Does every convex hole gain the same extra area per etch cycle?

QUESTION

I model a TiN film with a circular through-hole, 40 nm wide and with vertical walls. In each cycle, oxidation converts the exposed nitride to a fixed depth, and fluorination then takes off all of the oxide. The wall recedes by d per cycle, counted as nitride consumed. I assume d = 0.2 nm and run 50 cycles.

Seen from above, the area removed per cycle is not constant. For the circle it grows by 2πd² from each cycle to the next, and the radius drops out of that increment. Does the same increment hold for a square, an ellipse or an irregular convex hole? And how do the area and perimeter of the opening depend on the number of cycles?

ANSWER

Yes, the increment is the same for every convex hole. Let the opening start with area A and perimeter P. After N cycles it has

    area        A_N = A + P N d + π (N d)²
    perimeter   P_N = P + 2π N d

Subtracting the areas after N and N − 1 cycles gives the area removed in cycle N:

    ΔA_N = A_N − A_(N−1) = P d + (2N − 1) π d²

The next cycle therefore removes more, by

    ΔA_(N+1) − ΔA_N = 2π d²

The shape enters ΔA_N through P, and it drops out of the increment. Below are two derivations, one by cutting up the etched region and one by calculus on the boundary.

THE MODEL AND ITS CONVENTIONS

K is the initial opening in a plane parallel to the film: a closed, bounded, convex set with nonzero area. Convex means that the segment between any two points of K lies in K.

One cycle removes every point of the solid whose distance from the current opening is at most d. This is what "isotropic" means here.

The problem can be treated in a plane because the walls are vertical. The point of the hole nearest to a given point of the solid lies at the same depth, so the distance in space equals the distance in the plane. The exposed faces of the film recede too, but N cycles reach no deeper than N d from them. I take a plane that lies farther than N d from every exposed face. I also take the film to extend farther than N d around the hole, with no second hole closer than 2N d.

For r ≥ 0, let K(r) be the set of all points at distance at most r from K. Thus K(0) = K.

FIRST DERIVATION: RECTANGLES AND SECTORS

Step 1. N cycles act like one expansion by N d.

I claim that expanding K by a and then by b gives K(a + b). By the triangle inequality, a point reached in two such stages is at most a + b away from K. Conversely, take a point x at distance s ≤ a + b from K, and let p be a point of K nearest to x. Walk from p towards x by the smaller of a and s. The point reached lies in K(a), and the remaining distance to x is at most b. So x is reached in two stages. Repeating this for N cycles turns K into K(N d).

The expanded set is again convex. If x and y lie within r of the points p and q of K, then a point dividing the segment xy in some ratio lies within r of the point dividing pq in the same ratio, and that point belongs to K.

Step 2. The nearest point is unique.

Let x lie outside K. If two different points of K were both nearest to x, their midpoint would lie in K and would be closer to x, a contradiction. So each x has one nearest point p.

Write u = x − p. For every k in K,

    u · (k − p) ≤ 0,

because otherwise a small move from p towards k would stay in K and come closer to x. Conversely, if p in K and u satisfy this inequality for all k, then

    |p + u − k|² = |u|² − 2u · (k − p) + |k − p|² ≥ |u|²,

so p is the nearest point to p + u. The etched region can thus be sorted by nearest points, with nothing missed and nothing counted twice.

Step 3. A convex polygon.

Let K be a convex polygon with m sides of lengths ℓ_i and interior angles α_i. Sort the points outside K and within r of it:

• If the nearest point lies inside side i, the inequality makes u the outward normal direction of that side. These points fill a rectangle of area ℓ_i r.

• If the nearest point is corner i, then u lies between the outward normals of the two sides that meet there. The angle between those normals is 2π − α_i − π/2 − π/2 = π − α_i. These points fill a circular sector of area (π − α_i) r²/2.

The rectangles add up to P r. The interior angles of the polygon sum to (m − 2)π, so the sector angles sum to

    mπ − (m − 2)π = 2π.

The sectors together have the area of one full disc, π r². Hence

    area of K(r) = A + P r + π r²        (polygon)

Step 4. Any convex hole.

The boundary of a bounded convex set has a finite length P. Mark n points on it (n ≥ 3) that divide it into arcs of length P/n, and join them in order to a convex polygon Q_n inside K. Call its area a_n and its perimeter p_n. By the definition of arc length, p_n tends to P as n grows.

Put ε = P/n. Each boundary point of K lies within ε of a marked point, so Q_n expanded by ε contains the boundary of K. That expanded polygon is convex, so it contains all of K. Therefore K(r) contains Q_n(r) and is contained in Q_n(r + ε). Step 3 gives the area of both polygonal sets:

    a_n + p_n r + π r² ≤ area of K(r) ≤ a_n + p_n (r + ε) + π (r + ε)²

For r = 0 this reads a_n ≤ A ≤ a_n + p_n ε + π ε², so a_n tends to A. For any r, both outer terms then tend to the same limit, and

    area of K(r) = A + P r + π r²        (any convex K)

With r = N d from step 1, this is the area law.

Step 5. The perimeter.

Let P(r) be the perimeter of K(r). Since K(r) is convex, the area law also applies to it as a starting hole. Expand it by a further s > 0:

    area of K(r + s) = [A + P r + π r²] + P(r) s + π s²

The same set is K expanded by r + s at once:

    area of K(r + s) = A + P (r + s) + π (r + s)²

Equating the two leaves P(r) s = P s + 2π r s, so P(r) = P + 2π r. Setting r = N d gives P_N.

SECOND DERIVATION: THE SUPPORT FUNCTION

This route describes the hole by how far it extends in each direction. It uses no polygons and no nearest points.

Step 1. The description.

Put the origin inside the hole. For each angle θ, define the unit vectors

    n = (cos θ, sin θ),    t = (−sin θ, cos θ),

so that n′ = t and t′ = −n, where the prime is d/dθ. The support function h(θ) is the largest value of x · n over all points x of the hole.

Assume that the boundary is smooth, that h is twice continuously differentiable, and that h + h″ > 0. Then one boundary point x(θ) has the outward normal n(θ), and it varies smoothly with θ.

Step 2. What a cycle does.

The opening after a cycle consists of all sums p + v, with p in the old opening and |v| ≤ d. Sums of this kind from a convex opening again form a convex set. The largest value of (p + v) · n is the largest p · n plus the largest v · n, which is h + d. Each cycle adds the constant d to the support function, so after N cycles

    h_N(θ) = h(θ) + N d.

The derivatives of h do not change, and h_N + h_N″ = h + h″ + N d stays positive. The assumptions of step 1 survive every cycle.

Step 3. Perimeter and area from h.

By definition x · n = h. Differentiating gives x′ · n + x · t = h′. Since x′ runs along the boundary, x′ · n = 0, and so x · t = h′. Both components of x are now known:

    x = h n + h′ t

Differentiate once more:

    x′ = h′ n + h t + h″ t − h′ n = (h + h″) t

The boundary is traversed anticlockwise at the rate h + h″ per unit angle, which is its radius of curvature. Its length is

    P = ∫ (h + h″) dθ = ∫ h dθ,

with all integrals from 0 to 2π. The term h″ drops out because h′ returns to its starting value after a full turn.

For the area, use Green's theorem, A = ½ ∮ (x₁ dx₂ − x₂ dx₁), with x₁ and x₂ the components of x. The same antisymmetric product is 1 for the pair n, t and 0 for the pair t, t. Hence

    A = ½ ∫ h (h + h″) dθ.

Step 4. Insert the shifted function.

Write r = N d and replace h by h + r. The perimeter becomes

    P_N = ∫ (h + r) dθ = P + 2π r.

The area becomes

    A_N = ½ ∫ (h + r)(h + h″ + r) dθ
        = ½ ∫ h (h + h″) dθ + (r/2) ∫ (2h + h″) dθ + ½ r² · 2π
        = A + P r + π r².

The middle term is P r because ∫ 2h dθ = 2P and ∫ h″ dθ = 0. With r = N d, these are the two laws again.

YOUR HOLE IN NUMBERS

For the circle, P = π D with D = 40 nm. The area law then reads

    A_N = π D²/4 + π D N d + π (N d)² = π (D/2 + N d)²,

which is the area of a circle whose radius has grown by N d. With your assumed d = 0.2 nm and N = 50:

    wall recession N d           10 nm
    opening at the start         1257 nm²
    opening at the end           2827 nm²
    perimeter at the start       125.7 nm
    perimeter at the end         188.5 nm
    removed in the first cycle   25.26 nm²
    removed in the last cycle    37.57 nm²
    increment per cycle          0.251 nm²

These are results of the model with its assumed d.

The three lines are parallel when the area removed in cycle N is plotted for your circle, a square of side D and an ellipse with full axes 2D and D, all with D = 40 nm and d = 0.2 nm. A longer starting perimeter raises the whole line, but its slope remains 2πd² per cycle.

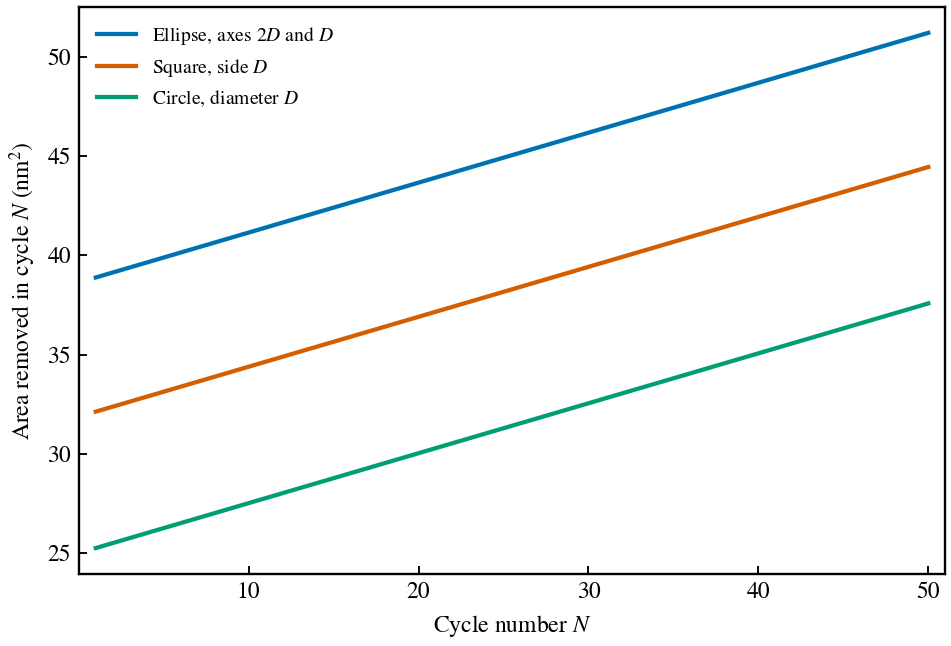

Now take a square hole with the same perimeter. Its side is π D/4 = 31.4 nm, and it starts with the smaller area of 987.0 nm². Since ΔA_N contains the shape through P alone, the square loses the same area as the circle in every cycle. Over the whole run, each of the two holes gains 1571 nm². The square ends at 2558 nm², with rounded corners: by step 3 of the first derivation, each corner has become a quarter circle of radius N d.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

• The recession d is the same in every cycle and everywhere on the wall. It does not depend on curvature, crystal direction or depth.
• Each cycle takes off all of the converted layer.
• The walls are vertical, and the chosen plane and the surrounding film meet the distance conditions stated at the start.
• The initial opening is convex.

The first route needs nothing more about the shape. Corners and straight sides are allowed, so it covers the square as well as the circle. It uses convexity to make the nearest point unique, which keeps the rectangles and sectors from overlapping. It gets the perimeter from the fact that two expansions in a row equal one larger expansion.

The second route also assumes a smooth boundary, a twice continuously differentiable h, and h + h″ > 0. Your circle qualifies: with the origin at its centre, h = D/2 and h″ = 0. A square does not, because h′ jumps at the normal direction of each straight side. In return, this route gives the perimeter directly and shows why the law is quadratic: the area is quadratic in h, and a cycle adds a constant to h.

A hole that is not convex shows what the convexity premise does. Take an L-shaped opening: a square of side 2a in which one corner square of side a is left as solid. Its perimeter is 8a. It has five ordinary corners, each contributing a quarter disc, and one re-entrant corner. There the rectangles along the two adjoining sides overlap in a square of area r², which must be counted once. For r ≤ a the opening therefore has area

    A + 8a r + (5π/4 − 1) r².

The increment per cycle, as long as the total recession stays within a, is 2(5π/4 − 1) d². This is 0.932 times the convex value 2π d². The same cycles on the same film thus give a smaller increment once the hole has this re-entrant corner.